A sampling circuit leaves a silicon-like junction isolated at a reverse bias $V_R = 2.2$ V and 350 K. The junction's own capacitance is the only store of charge, and its own leakage the only drain. The stored voltage may sag by at most 20 mV in 1 ms. Choose the acceptor density $N_a$ of the lightly doped side from the four modelled below. The other side is an abrupt, very heavily doped n layer, and the carrier lifetime is $\tau = 3$ µs throughout.

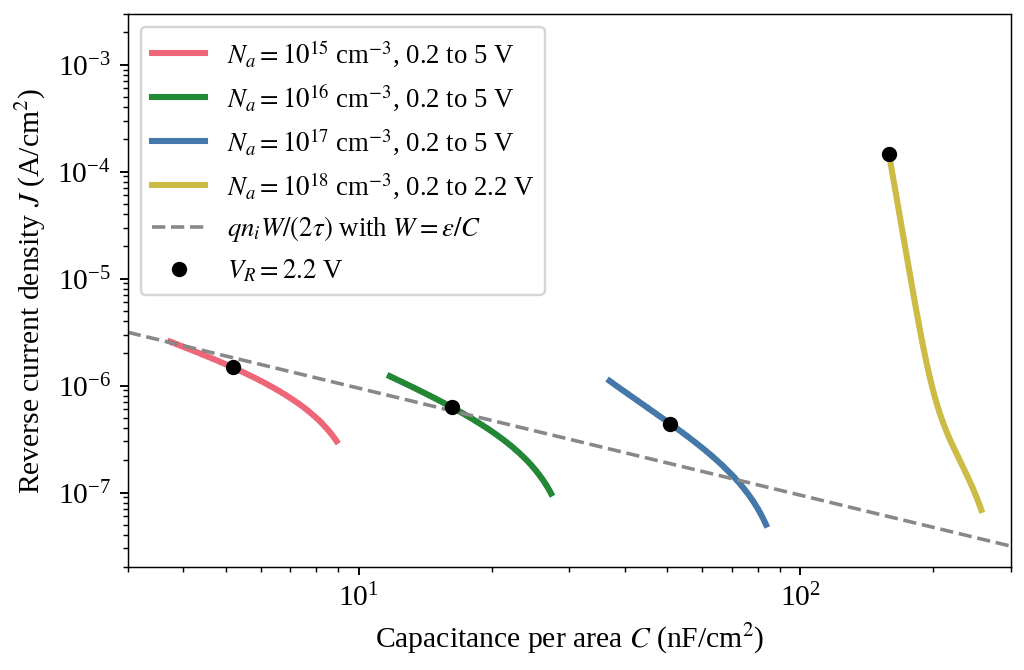

**Turn the need into a line**

Capacitance is measured with a small alternating voltage, leakage with a steady one. The sag joins them:

$$\left|\frac{dV}{dt}\right| = \frac{J}{C}$$

Both quantities are per area, so the area cancels: a larger diode stores more charge and loses it proportionally faster. The limit is 20 V/s, or $J = 20\ \text{V/s} \times C$. Lay a ruler through $(10\ \text{nF/cm}^2,\ 2\times10^{-7}\ \text{A/cm}^2)$ and $(100\ \text{nF/cm}^2,\ 2\times10^{-6}\ \text{A/cm}^2)$. A design is acceptable if its black dot lies below the ruler.

Only one dot does: the one on the blue curve.

**Why the optimum lies there**

Capacitance also measures the width of the depleted layer, $W = \epsilon/C$, where $\epsilon$ is the permittivity. The dashed line uses that width to set a ceiling on ordinary thermal generation through mid-gap traps, $J = q n_i W/(2\tau)$, with $q$ the elementary charge and $n_i$ the intrinsic carrier density. Along this line $J$ falls as $1/C$, so the sag rate falls as $1/C^2$. Tenfold doping raises $C$ about threefold and should therefore slow the sag about tenfold.

Compare the green and blue dots. Their values of $J/C$ differ by a factor between four and five, so about half of the expected gain is missing. The blue dot's height above the dashed line shows where it went: the current is more than twice what the whole layer could generate thermally. The thinner layer has a stronger field, which helps carriers tunnel by way of the traps.

One more step in doping reverses the gain. At the yellow dot the ruler stands near $3\times10^{-6}$ A/cm², and the leakage is more than forty times higher. Here nearly all the current is direct tunnelling between the bands. The extra capacitance, a factor of about three, cannot pay for it.

**Find the margin**

At the blue dot, $C \approx 51$ nF/cm², and the ruler allows $1.0\times10^{-6}$ A/cm². Read the dot's height and divide: the leakage could grow by a factor of about 2.3.

This can be spent in either of two ways.

- **Lifetime.** The blue dot's leakage is almost entirely trap-related and scales as $1/\tau$. The lifetime may fall from 3 µs to about $3/2.3 = 1.3$ µs. This matters because the model gives every doping the same lifetime, whereas heavier doping or processing damage can shorten it.
- **Bias.** Follow the blue curve up and to the left, the direction of rising bias, until it meets the ruler at $C \approx 41$ nF/cm². The capacitance now serves as a voltmeter, since for this abrupt junction $1/C^2$ is proportional to $V_R + V_{bi}$, with a built-in voltage $V_{bi} = 0.97$ V:

$$V_R \approx (2.2 + 0.97)\left(\frac{51}{41}\right)^2 - 0.97 \approx 3.9\ \text{V}$$

The bias could thus rise by about 1.7 V at the original lifetime before the sag reached its limit.

**Choice**

Take $N_a = 10^{17}$ cm⁻³, with a factor of 2.3 in hand on leakage at 2.2 V. Make the diode wide enough for its area to dominate: leakage along the perimeter is not included here, and its share grows as the diode shrinks.

Run time: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
